Amorphous overlayer left by crystallisation during deposition

Setup and result

I take a micromechanical silicon film of as-deposited thickness d = 1000 nm, grown and then annealed at 590 °C. The model is one-dimensional. Silicon lands amorphous and the film thickens at a constant rate R. A flat crystalline front starts at the substrate at time t0 and climbs at a constant speed v < R. There is no other source of crystal, either inside the film or at its free surface.

Conventions:
- Time t starts with the deposition, and t0 ≥ 0 is counted from that same instant.
- Height z starts at the substrate. It labels each layer by the thickness of amorphous silicon deposited up to that layer, so the label stays with the layer when it crystallises.
- The speed v is the thickness of amorphous silicon, in this label, that the front consumes per unit time. A change of density on crystallisation therefore does not enter the bookkeeping.
- Deposition ends at td = d/R, and I take td > t0.
- A is the thickness of the amorphous top layer at td. F is the further time needed to crystallise it at the same temperature, with v unchanged.

The result to be derived is

A = d(1 − v/R) + v t0
F = d/v + t0 − d/R

I derive it twice. The first route keeps an account of the total amorphous thickness as time passes. The second gives each layer its own history and then asks which layers are still amorphous.

Route 1: a balance on the amorphous thickness

Let a(t) be the amorphous thickness present at time t. Deposition adds to it at the rate R and the front removes from it at the rate v, each while it is active. The bare substrate gives a(0) = 0. The run has three stages.

Stage 1, from 0 to t0. Deposition is on and the front has not started:

da/dt = R, so a(t) = R t.

At the end of the delay the film is amorphous throughout, with a(t0) = R t0.

Stage 2, from t0 to td. Deposition and front are both active:

da/dt = R − v, so a(t) = R t0 + (R − v)(t − t0).

The loss term v is legitimate as long as there is amorphous silicon for the front to consume. Here R t0 ≥ 0 and R − v > 0, so a(t) > 0 for every t > t0 in this stage. The front never catches the growing surface, and the balance holds up to td.

I now put t = td = d/R:

A = R t0 + (R − v)(d/R − t0)
  = R t0 + d − R t0 − v d/R + v t0
  = d − v d/R + v t0
  = d(1 − v/R) + v t0.

The two terms R t0 cancel. What is left of the delay is v t0, the thickness the front would have converted had it started at once.

Stage 3, after td. Deposition is off and the front continues:

da/dt = −v, so a(t) = A − v(t − td).

The amorphous thickness reaches zero when t − td = A/v. Hence

F = A/v
  = (d/v)(1 − v/R) + t0
  = d/v − d/R + t0.

This completes the first derivation. It gives A first and obtains F from A.

Route 2: the history of each layer

Now I follow a thin layer at a fixed height z and write no balance. Two events mark its history.

The layer is deposited when the film has reached thickness z:

s(z) = z/R.

It crystallises when the front arrives. The front needs a time dz/v to cross a layer of thickness dz, so it reaches height z at

c(z) = t0 + ∫ dz′/v, taken from 0 to z,
     = t0 + z/v.

This arrival time presumes that the front never has to wait for silicon that has not yet been deposited. To check this, I subtract the two times:

c(z) − s(z) = t0 + z(1/v − 1/R).

Since v < R, the bracket is positive, and so is the difference for every z > 0. Each layer is in place before the front reaches it. The difference is also the time the layer spends in the amorphous state. It increases with z, so the top layer stays amorphous longest.

At the end of deposition a layer is still amorphous if its crystallisation time lies later than td:

t0 + z/v > d/R, which means z > z*, with z* = v(d/R − t0).

The boundary z* lies inside the film. It is positive because d/R > t0, and it is below d because v(d/R − t0) ≤ v d/R < d. The amorphous layers therefore fill the interval from z* to d, and their total thickness is

A = d − z*
  = d − v d/R + v t0
  = d(1 − v/R) + v t0.

For the finishing time I do not need A. The function c(z) increases with z, so the last layer to crystallise is the top one, at z = d. The time still to run after td is

F = c(d) − td
  = t0 + d/v − d/R.

This completes the second derivation. Both quantities come from the same arrival time c(z): A from the height at which c equals td, and F from the value of c at the top.

A check that joins the two routes

The two routes describe the same region of the plane of height and time, namely all points at which silicon is present and amorphous. Route 1 slices this region at fixed time and finds the thickness a(t). Route 2 slices it at fixed height and finds the duration c(z) − s(z). The area must be the same either way.

Slicing at fixed height gives

∫ [t0 + z(1/v − 1/R)] dz from 0 to d = d t0 + (d²/2)(1/v − 1/R).

Slicing at fixed time gives a triangle, a trapezium and a second triangle, one for each stage:

R t0²/2 + (R t0 + A)(td − t0)/2 + A²/(2v).

To compare them I write u = td − t0, so that A = d − v u. The last two pieces that contain A become

A u/2 = d u/2 − v u²/2,
A²/(2v) = d²/(2v) − d u + v u²/2.

Their sum is d²/(2v) − d u/2. The remaining terms are R t0²/2 + R t0 u/2 = R t0 td/2 = d t0/2. With u = d/R − t0 the total is

d t0/2 + d²/(2v) − d²/(2R) + d t0/2 = d t0 + (d²/2)(1/v − 1/R),

which equals the first area.

Numbers for the model film

I assume a deposition rate R = 0.2 nm/s, a front speed v = 0.08 nm/s and a delay t0 = 1000 s. These are parameters of a model film, and the numbers below belong to that model.

Deposition lasts td = 5000 s, which is longer than the delay. The front has then climbed to z* = 320 nm, and the amorphous top layer is A = 680 nm thick. Finishing the crystallisation takes a further F = 8500 s.

The layer histories of Route 2 show how this comes about:

z = 250 nm: deposited at 1250 s, crystallised at 4125 s
z = 500 nm: deposited at 2500 s, crystallised at 7250 s
z = 1000 nm: deposited at 5000 s, crystallised at 13500 s

The first of these layers is crystalline when deposition ends. The other two are still amorphous.

Route 2's comparison of the deposition time s(z) with the crystallisation time c(z) is drawn here for every height in the model film, with d = 1000 nm, R = 0.2 nm/s, v = 0.08 nm/s and t0 = 1000 s. Silicon between the film surface and the crystalline front is amorphous, so the horizontal gap at a given height is the time that layer spends amorphous, and the vertical gap at td is A = 680 nm. After td the surface stays at d, and the front closes the gap in the time F = 8500 s.

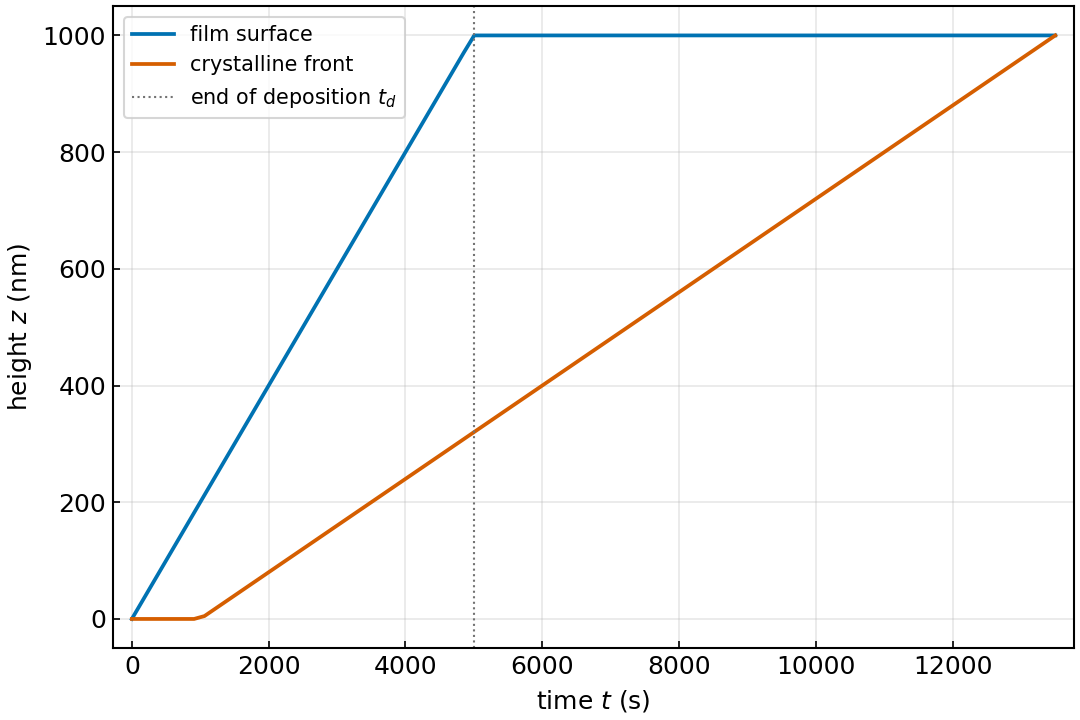

The total time from the start of deposition to full crystallisation is

td + F = t0 + d/v,

which is 13500 s here. It does not contain R. Within the premises v < R and td > t0, and with v and t0 held fixed, a faster deposition lengthens the anneal by the same time that it saves in the deposition.

What each route assumes

Both routes share the premises of the setup: amorphous deposit, one flat front that starts at the substrate at t0, no other source of crystal, and a front that continues after td without a new delay. Both also use v < R, Route 1 to keep a(t) positive and Route 2 to have each layer in place before the front arrives. They differ in the form in which the rates must be known.

Route 1 assumes rates known as functions of time. It needs no knowledge of where in the film the front stands. If R and v vary with time, the same balance gives

A = ∫ R dt from 0 to td − ∫ v dt from t0 to td,

provided a(t) stays positive after t0. This is the form to use when the temperature changes between deposition and anneal. Suppose the front speed becomes w at the moment deposition stops. Then A is unchanged, because it was fixed by the time td, and the finishing time becomes A/w. With an assumed w = 0.25 nm/s the model film needs 2720 s in place of 8500 s. The formula for F thus rests on the premise of equal front speed before and after td, which the result expresses as finishing at the same temperature.

Route 2 assumes a front speed known as a function of height. It needs no running total of amorphous silicon. If v depends on z, the arrival time is

c(z) = t0 + ∫ dz′/v(z′), taken from 0 to z,

provided c(z) > s(z) for every z > 0. This is the form to use when the composition or doping of the film is changed during growth and the front speed follows it. Take a lower part of thickness b in which the speed is v1, and let the speed be v above it. If the front has passed b before deposition ends, then

z* = b + v(td − t0 − b/v1),
A = d − z*,
F = t0 + b/v1 + (d − b)/v − td = A/v.

With an assumed b = 200 nm and v1 = 0.16 nm/s, and the other parameters as before, the overlayer is 580 nm and the finishing time 7250 s. Both are smaller than for the uniform film, since the front crosses the lower part faster.

Each route can be carried into the other's territory at the price of an extra step. With v given as a function of height, Route 1 must first solve dz/dt = v(z) for the position of the front. With v given as a function of time, Route 2 must find c(z) from the condition that the integral of v from t0 to c equals z. For constant v both steps are trivial, and the two routes meet in the same formulas.

The premise td > t0 also plays a different part in the two quantities. If deposition ends before the delay is over, the whole film is amorphous at td and A = d. Provided the delay runs on unchanged in the anneal, the top layer still crystallises at c(d) = t0 + d/v. The finishing time is then the remaining delay t0 − d/R plus the climb d/v, which is again F = d/v + t0 − d/R. So the formula for A needs td > t0, while the formula for F holds on either side of that condition.